Dear colleague,

The summed current of a subthreshold NOR column with a resistive source line can be written in closed form, up to one scalar equation. Below I derive it from stated premises, bound the error of replacing the discrete cells by a continuum, and evaluate the sum for your column of 1024 cells.

\paragraph{Premises and conventions.}
The column has \(N\) equal cells, numbered \(n=1,\dots,N\) from the grounded end of the source line. A resistance \(r\) separates each cell's source node from the next, and the same resistance separates cell 1 from ground. The far end of the line is open. Let \(V\ge 0\) be the potential of a source node relative to ground, \(q>0\) the elementary charge, \(k\) the Boltzmann constant and \(T\) the uniform temperature. Line current is counted positive towards ground.

Gate and body potentials are held fixed relative to ground. Each cell conducts by diffusion in subthreshold, with a surface potential fixed by gate and body, and its drain is biased so that injection from the drain end can be dropped. The electron density at the source end of the channel then carries the Boltzmann factor of the source potential, and the cell current is
\begin{equation}
I(V)=I_0\,e^{-qV/(kT)} ,
\label{eq:cell}
\end{equation}
where \(I_0\) is the current of a cell whose source sits at ground. No subthreshold slope factor appears in the exponent, because the surface potential is held fixed while the source moves.

\paragraph{Continuum equations.}
Replace the cell number by a continuous coordinate \(x\), with \(0\le x\le N\), and spread the cells evenly at one per unit of \(x\). Let \(J(x)\) be the line current at \(x\). Ohm's law and conservation of charge give
\begin{equation}
\frac{dV}{dx}=rJ,\qquad \frac{dJ}{dx}=-I_0e^{-qV/(kT)},\qquad V(0)=0,\qquad J(N)=0 .
\label{eq:line}
\end{equation}
The second equation has a minus sign because the current at \(x\) is the sum of all contributions from beyond \(x\). The quantity you read out is \(S=J(0)\), the total current into ground.

Two scales make the equations dimensionless. Define
\begin{equation}
I_s=\sqrt{\frac{2kT I_0}{q r}},\qquad
\kappa=\frac{I_0}{I_s}=\sqrt{\frac{q r I_0}{2kT}},\qquad
u=\frac{qV}{kT},\qquad y=\frac{J}{I_s}.
\label{eq:scales}
\end{equation}
Since \(I_s^2=2kTI_0/(qr)\), the coefficient \(q r I_s/(kT)\) equals \(2I_0/I_s=2\kappa\). Equation \eqref{eq:line} becomes
\begin{equation}
u'=2\kappa y,\qquad y'=-\kappa e^{-u},\qquad u(0)=0,\qquad y(N)=0,
\label{eq:red}
\end{equation}
with primes for derivatives with respect to \(x\).

\paragraph{A conserved combination.}
Differentiate \(e^{-u}-y^2\) along the line and insert \eqref{eq:red}:
\begin{equation}
\frac{d}{dx}\left(e^{-u}-y^2\right)=-u'e^{-u}-2yy'
=-2\kappa y e^{-u}+2\kappa y e^{-u}=0 .
\end{equation}
The combination is therefore constant. At the open end \(y=0\), so its value is the positive number \(g^2=e^{-u(N)}\), with \(g>0\). Hence
\begin{equation}
e^{-u}=g^2+y^2 .
\label{eq:first}
\end{equation}

\paragraph{Integration.}
Inserting \eqref{eq:first} into the second equation of \eqref{eq:red} leaves an equation for \(y\) alone,
\begin{equation}
y'=-\kappa\,(g^2+y^2).
\end{equation}
Its variables separate. Integrating from \(x\) to \(N\), where \(y\) vanishes, gives
\begin{equation}
\int_0^{y(x)}\frac{dw}{g^2+w^2}=\frac1g\arctan\frac{y(x)}{g}=\kappa(N-x),
\end{equation}
and therefore
\begin{equation}
y(x)=g\tan\left[g\kappa(N-x)\right].
\label{eq:ytan}
\end{equation}
Define \(a=g\kappa N\). At \(x=0\) the integrated equation reads \(a=\arctan[y(0)/g]\). Since \(y(0)/g\) is positive and finite, \(0<a<\pi/2\), and this selects the branch.

The condition at the grounded end remains. With \(u(0)=0\), equation \eqref{eq:first} gives
\begin{equation}
1=g^2+g^2\tan^2a=\frac{g^2}{\cos^2a},
\end{equation}
so \(g=\cos a\), both being positive. The definition of \(a\) then becomes the scalar equation
\begin{equation}
\frac{a}{\cos a}=\Lambda,\qquad
\Lambda=\kappa N=N\sqrt{\frac{q r I_0}{2kT}},\qquad 0<a<\frac{\pi}{2}.
\label{eq:root}
\end{equation}
On this interval \(a\) increases while \(\cos a\) decreases towards zero. The left side thus rises continuously and strictly from zero to infinity, and each \(\Lambda>0\) has one root.

\paragraph{The summed current.}
Equation \eqref{eq:ytan} at \(x=0\) gives \(y(0)=\cos a\tan a=\sin a\), so \(S=I_s\sin a\). By \eqref{eq:root}, \(I_s=I_0/\kappa=NI_0/\Lambda=NI_0\cos a/a\). Combining the two,
\begin{equation}
S=I_s\sin a=NI_0\,\frac{\sin a\cos a}{a}=NI_0\,\frac{\sin 2a}{2a}.
\label{eq:sum}
\end{equation}

The potential along the line follows from \eqref{eq:first}:
\begin{equation}
e^{-u(x)}=\frac{\cos^2a}{\cos^2\left[a(1-x/N)\right]},\qquad
V(N)=-\frac{2kT}{q}\ln\cos a .
\label{eq:profile}
\end{equation}
Conversely, these functions solve the original problem. Taking the logarithm and differentiating gives \(u'=(2a/N)\tan[a(1-x/N)]\), which equals \(2\kappa y\) because \(a/N=\kappa\cos a\). Differentiating \eqref{eq:ytan} gives \(y'=-\kappa g^2/\cos^2[a(1-x/N)]=-\kappa e^{-u}\). Both end conditions hold by inspection. The solution therefore exists, and the derivation shows that it is unique.

\paragraph{An independent check at small resistance.}
Integrating \eqref{eq:red} twice gives
\begin{equation}
u(x)=2\kappa^2\int_0^N\min(x,z)\,e^{-u(z)}\,dz .
\end{equation}
To first order in \(r\), put \(e^{-u}=1\) under the integral and use \(e^{-u}\approx1-u\) for the cell currents:
\begin{equation}
\frac{S}{NI_0}=1-\frac{2\kappa^2}{N}\int_0^N\!\!\int_0^N\min(x,z)\,dx\,dz+O(\Lambda^4)
=1-\frac{2\Lambda^2}{3}+O(\Lambda^4),
\label{eq:weak}
\end{equation}
the double integral being \(N^3/3\). From the closed form, \(a=\Lambda+O(\Lambda^3)\) and \(\sin(2a)/(2a)=1-2a^2/3+O(a^4)\), which reproduces \eqref{eq:weak}.

\paragraph{From the continuum back to separate cells.}
Your column has separate cells, so let me bound the difference. In the same reduced units, let \(u_n\) belong to node \(n\), and let \(y_n\) be the line current between nodes \(n-1\) and \(n\). The ladder obeys
\begin{equation}
u_n=u_{n-1}+2\kappa y_n,\qquad y_{n+1}=y_n-\kappa e^{-u_n},\qquad u_0=0,\qquad y_{N+1}=0 .
\label{eq:ladder}
\end{equation}
Choose a trial value \(y_1=s\) and march outwards. A larger \(s\) raises \(y_1\) and \(u_1\). The higher \(u_1\) lowers the current of cell 1 and so raises \(y_2\), and the argument repeats at each node. The end value \(y_{N+1}\) is thus a continuous, strictly increasing function of \(s\), and the ladder's current is its zero.

First take \(s=y(0)\), the continuum value. I claim \(y_n\ge y(n-1)\) and \(u_n\ge u(n)\). In the continuum solution \(y\) decreases and \(u\) increases with \(x\). For \(n=1\) the first claim is an equality, and \(u_1=2\kappa y(0)\ge2\kappa\int_0^1y\,dx=u(1)\). If the claims hold at \(n\), then
\begin{equation}
y_{n+1}\ge y(n-1)-\kappa e^{-u(n)}\ge y(n-1)-\kappa\int_{n-1}^{n}e^{-u}dx=y(n),
\end{equation}
and \(u_{n+1}\ge u(n)+2\kappa y(n)\ge u(n+1)\) for \(n<N\). At the end, \(y_{N+1}\ge y(N)=0\). The trial current is therefore not below the ladder's current.

Next take \(s=y(0)-\kappa\), which is lower by the current \(I_0\) of one unloaded cell. Now I claim \(y_n\le y(n)\) and \(u_n\le u(n)\). For \(n=1\), \(y(1)=y(0)-\kappa\int_0^1e^{-u}dx\ge y(0)-\kappa=y_1\), and \(u_1=2\kappa y_1\le2\kappa y(1)\le u(1)\). If the claims hold at \(n<N\), then
\begin{equation}
y_{n+1}\le y(n)-\kappa e^{-u(n)}\le y(n)-\kappa\int_n^{n+1}e^{-u}dx=y(n+1),
\end{equation}
and \(u_{n+1}\le u(n)+2\kappa y(n+1)\le u(n+1)\). At the last cell \(y_N\le y(N)=0\), so \(y_{N+1}=y_N-\kappa e^{-u_N}<0\), and the trial current is too small. The two marches together give
\begin{equation}
S-I_0<S_{\mathrm{ladder}}\le S .
\label{eq:bound}
\end{equation}
Under the stated premises, the continuum formula overestimates the ladder sum by less than the current of one unloaded cell, for every \(N\ge1\) and every \(r>0\).

\paragraph{What the formula says about the column.}
The fraction \(S/(NI_0)\) depends on \(N\), \(r\), \(I_0\) and \(T\) through \(\Lambda\) alone, so columns of different length and resistance fall on one curve. The fraction decreases with \(\Lambda\): with \(b=2a\), the derivative of \(\sin b/b\) has the sign of \(b\cos b-\sin b\), which starts at zero and has the derivative \(-b\sin b<0\) for \(0<b<\pi\).

At fixed \(r\), \(I_0\) and \(T\), lengthening the column drives \(a\) towards \(\pi/2\), and by \eqref{eq:sum} the sum approaches the ceiling \(I_s\) from below. Since \(S/I_s=\sin a\) tends to one, the mean current per cell \(S/N\) approaches \(I_s/N\) in ratio as \(N\to\infty\).

The value of lengthening the column follows by differentiating \eqref{eq:sum} and \eqref{eq:root} with \(N\) treated as continuous:
\begin{equation}
\frac{dS}{dN}=I_0\,\frac{d(\sin a)/da}{d(a/\cos a)/da}
=I_0\,\frac{\cos^2a}{1+a\tan a}.
\label{eq:marginal}
\end{equation}
The numerator \(I_0\cos^2a\) is the current of a cell at the far end, by \eqref{eq:profile}. The denominator exceeds one because the added current raises the potential under the other cells and reduces what they deliver.

\paragraph{Your column in numbers.}
Take \(N=\) 1024 cells, \(I_0=\) 10~nA and \(r=\) 1~ohm per cell, at a chosen temperature of 300~K. Equation \eqref{eq:root} has the right side \(\Lambda=\) 0.4503 and the root \(a=\) 0.4126. The ratio \(\sin(2a)/(2a)\) is 0.8903, so the sum is
\begin{equation}
S=\text{9.117}~\mu\mathrm{A}\quad\text{in place of}\quad NI_0=\text{10.24}~\mu\mathrm{A},
\end{equation}
a loss of 11.0\%. The source potential at the far end is 4.53~mV, and the ceiling for an ever longer column of this kind is \(I_s=\) 22.7~\(\mu\)A. By \eqref{eq:marginal}, lengthening the column adds current at a rate of 7.11~nA per cell. By \eqref{eq:bound}, the sum over the separate cells lies between 9.107 and 9.117~\(\mu\)A.

The plot below shows the continuum sum \(S\) against the number of cells \(N\), with \(I_0=\) 10~nA, \(r=\) 1~ohm per cell and \(T=\) 300~K held fixed. For short columns \(S\) follows the unloaded sum \(NI_0\), and for longer ones it bends away towards the ceiling \(I_s\). Your column lies where the two curves have begun to separate.

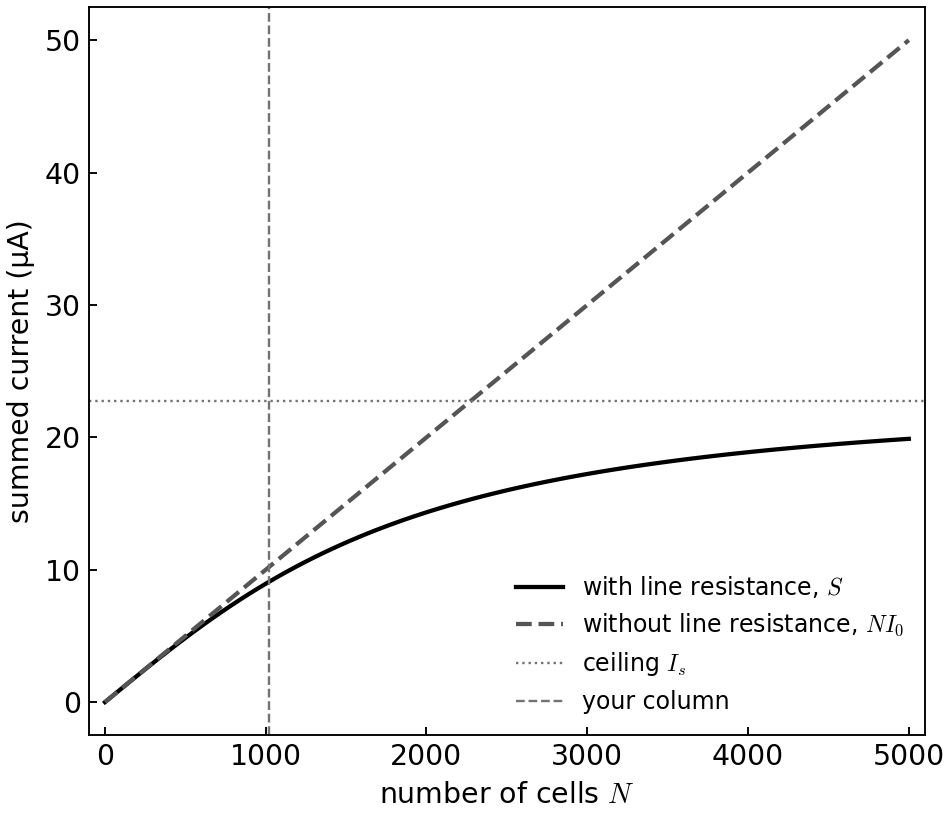

